Two pseudopotentials for silicon, HGH and GTH, give slightly different equilibrium volumes $V_0$ and bulk moduli $B_0$. The curves compare their static energies per atom, fitted to local-density calculations and each measured from its own minimum. Many would claim: "If the modulus mismatch alone would give a squared difference too small to see, it can't visibly change the full curve."

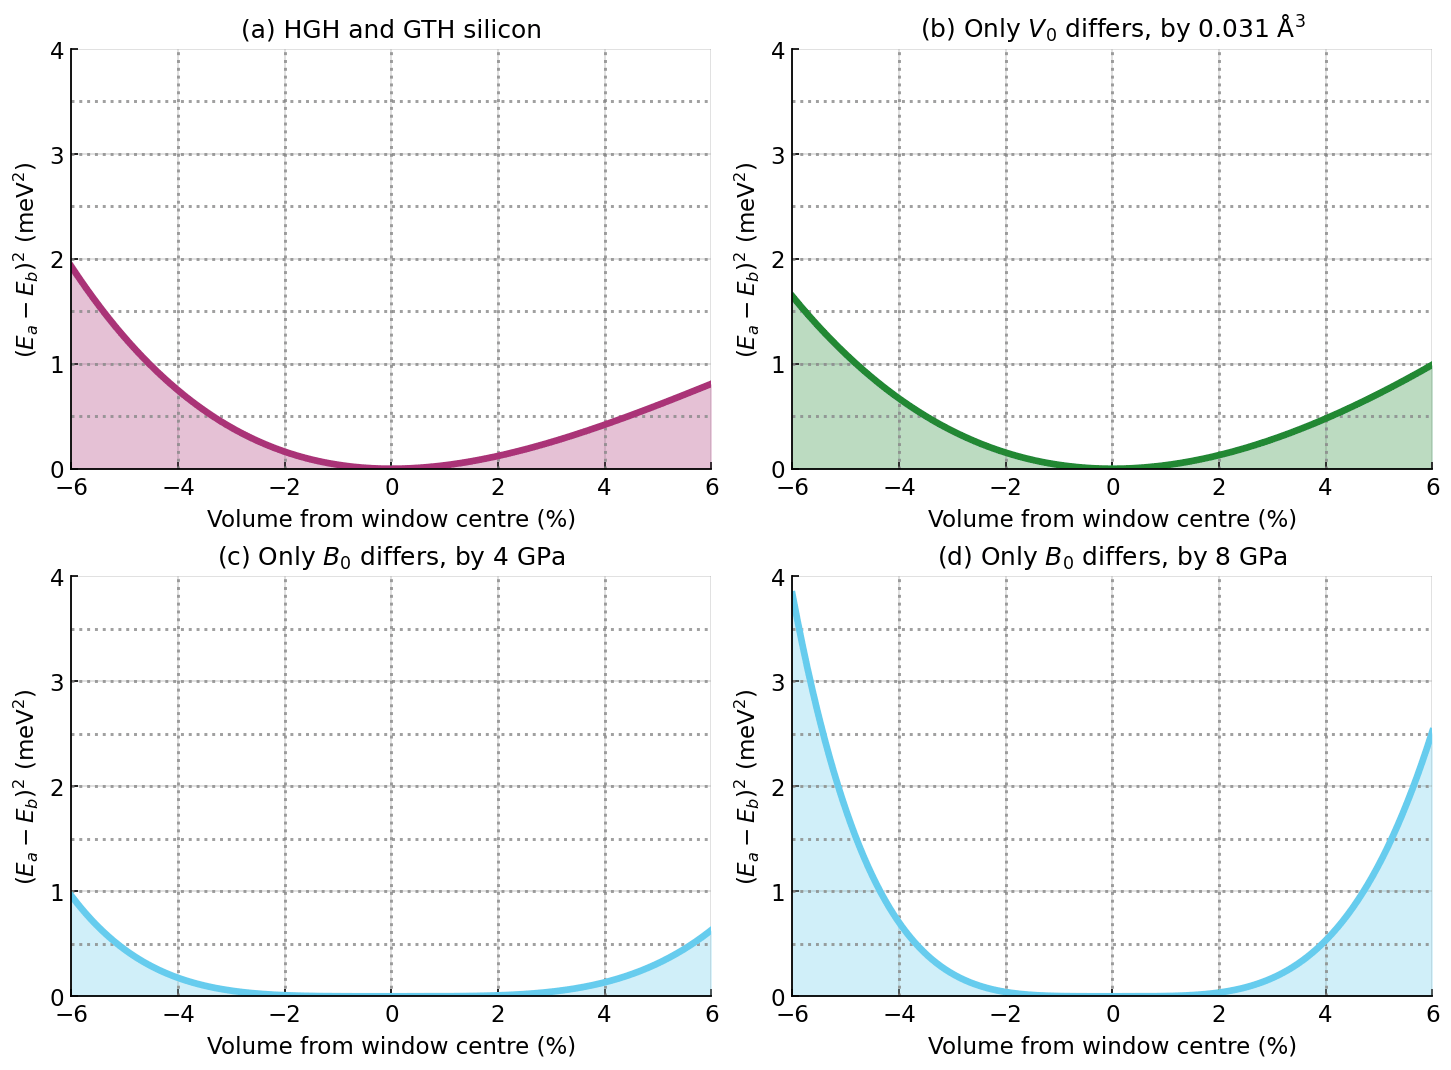

Compare the edges of (a) and (b). Adding the remaining mismatch to the volume difference raises the left edge and lowers the right one. Energy differences add before they are squared, so a small modulus term is multiplied by the larger volume term. The two have the same sign under compression and opposite signs under expansion.

This makes the unplotted modulus mismatch measurable. Read the heights $h$ at −6% in (a), (b) and (c). The pair's pressure derivatives of $B_0$ nearly agree, so their effect can be neglected:

$$|\delta B_0|\approx 4\ \text{GPa}\times\frac{\sqrt{h_a}-\sqrt{h_b}}{\sqrt{h_c}}.$$

The result is about half a GPa. Alone, that mismatch would give a curve only $(0.5/4)^2=1/64$ as high as (c), hidden within the thickness of the drawn line.